# Where is the capacitor's own impedance in the back-action limit?

For a biased capacitor read by an amplifier with uncorrelated voltage and current noise $e_n$ and $i_n$, the optimal bias is said to give an added displacement noise $2|\chi|e_ni_n/\omega$, or a noise temperature $T_0=e_ni_n/2k_B$ on resonance. But the current noise also produces a voltage directly across the capacitor. Where did that go, and does it matter for an aluminium drum with a SQUID-based voltage amplifier?

## Answer

The formula assumes that the reactance $1/\omega C$ is small compared with the noise resistance $R_n=e_n/i_n$. It is the limit $r\to0$, where

$$r=\frac{1}{\omega CR_n}.$$

**Where the assumption enters**

Treat the drum as a rigid plate of area $A$ and mass $m$, whose equilibrium gap $d$ is held fixed as the bias is varied. Take no stray capacitance and infinite amplifier input impedance. The densities $e_n^2$ and $i_n^2$ are one-sided, white and independent of bias. With time dependence $e^{-i\omega t}$, the susceptibility at fixed charge is

$$\chi=\frac{1}{m(\omega_0^2-\omega^2-i\gamma\omega)}=|\chi|e^{i\varphi}.$$

At gap $d+x$ and charge $Q=Q_0+q$, the voltage is $Q(d+x)/\varepsilon_0A$ and the force is $-Q^2/2\varepsilon_0A$. Their linear variations are

$$u=Ex+\frac qC,\qquad \delta F=-Eq,$$

with bias field $E=Q_0/\varepsilon_0A$ and $C=\varepsilon_0A/d$.

The current noise supplies a charge $q$ of spectral density $i_n^2/\omega^2$, which moves the plate by $-\chi Eq$. Adding the voltage noise and referring the reading $u/E$ to displacement gives

$$S_{\rm add}=\frac{e_n^2}{E^2}+\frac{i_n^2}{\omega^2}\left|\frac{1}{EC}-\chi E\right|^2.$$

Dropping $1/EC$ leaves two terms whose product is independent of $E$. Their sum is least when they are equal, which gives your formula.

**Keeping the term**

Expanding the modulus,

$$S_{\rm add}=\frac{e_n^2(1+r^2)}{E^2}+\frac{i_n^2|\chi|^2E^2}{\omega^2}-\frac{2re_ni_n}{\omega}\operatorname{Re}\chi.$$

The cross term arises because the same charge causes both a reading error and a force. It is independent of $E$, so the minimum lies at $E^2=\omega R_n\sqrt{1+r^2}/|\chi|$:

$$\boxed{S_{\min}=\frac{2|\chi|e_ni_n}{\omega}\left(\sqrt{1+r^2}-r\cos\varphi\right)}$$

For $r<1$ the bracket expands as $1-r\cos\varphi+r^2/2+\dots$ The first correction, $-r\cos\varphi$, lowers the noise below resonance and raises it above. On resonance it vanishes, and $r^2/2$ leads.

Define $T_N$ by equating $S_{\min}$ to the classical thermal spectrum $4k_BT_N\operatorname{Im}\chi/\omega$:

$$T_N=T_0\,\frac{\sqrt{1+r^2}-r\cos\varphi}{\sin\varphi}.$$

On resonance this is $T_0\sqrt{1+r^2}$.

**Size for a model drum**

Assume a radius of 50 µm, a gap of 100 nm, a mass of 2 × 10⁻¹² kg, a resonance at 1 MHz and a linewidth $\gamma/2\pi$ of 10 Hz. Then $C$ is 0.695 pF. For the SQUID amplifier assume $T_0$ = 20 mK and $R_n$ = 500 kΩ.

On resonance the model has $r$ = 0.458 and an optimal bias $Ed$ of 5.22 mV. The term $r^2/2$ adds 10.5% and the full expression adds 9.98%, giving $T_N$ = 22.0 mK. At $\varphi=\pi/4$, the linear term lowers $S_{\min}$ by 32.4% and the full expression by 22.4%.

With the same $T_0$ but an assumed $R_n$ of 5 kΩ, $r$ is 45.8, outside the range of the series. The resonant $T_N$ becomes 916 mK.

**Recovering $T_0$**

The identity

$$\left(\sqrt{1+r^2}-r\cos\varphi\right)^2-\sin^2\varphi=\left(\sqrt{1+r^2}\cos\varphi-r\right)^2$$

shows that $T_N\ge T_0$, with equality at $\cot\varphi=r$, that is, at $\omega^2=\omega_0^2-\gamma/CR_n$. With the bias reoptimised there, the two model amplifiers reach $T_0$ at 2.29 Hz and 229 Hz below resonance, respectively.

The detuning below resonance is varied in the figure, which shows $T_N$ for the model drum with $T_0$ = 20 mK and the bias optimised at each frequency. In the limit $r\to0$, $T_N=T_0/\sin\varphi$ only rises away from resonance. With the capacitor's impedance kept, the curves for $R_n$ = 500 kΩ and 5 kΩ first fall from their resonant values of 22.0 mK and 916 mK, touch $T_0$ where $\cot\varphi=r$, and then rise.

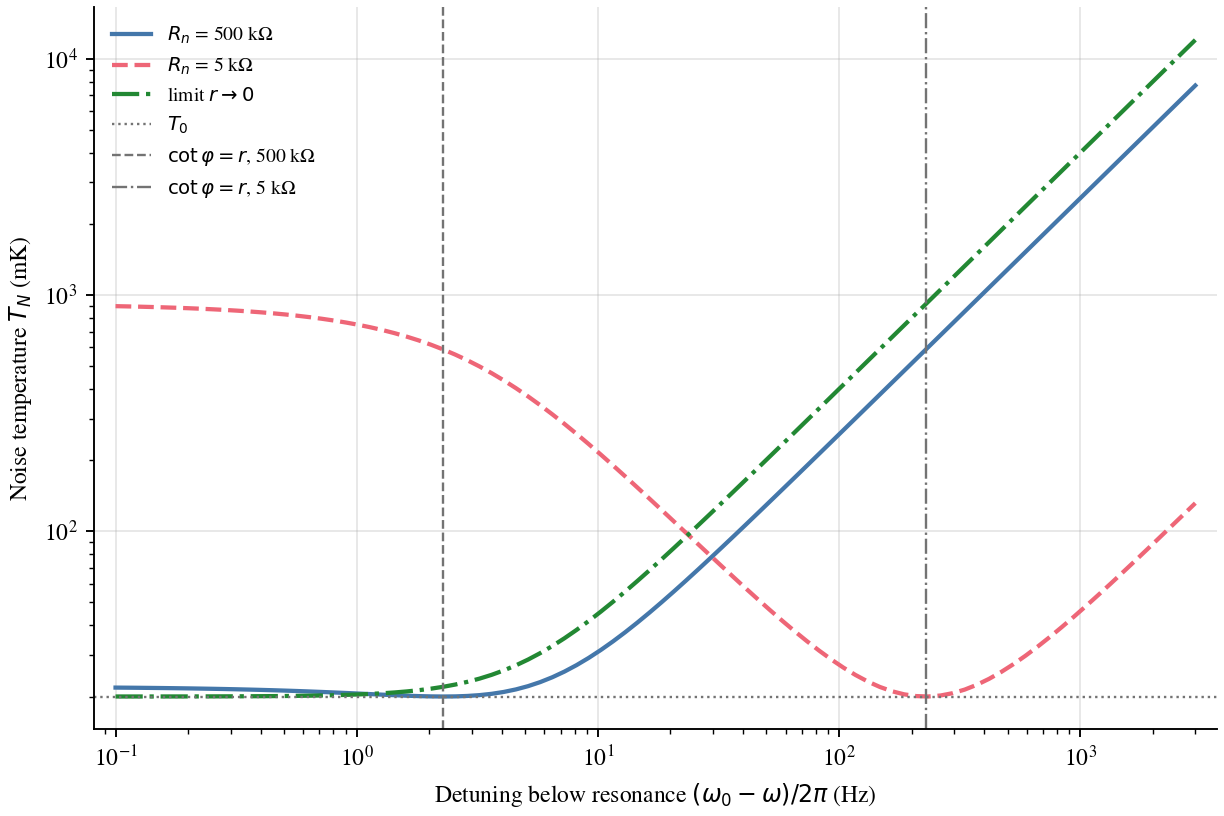

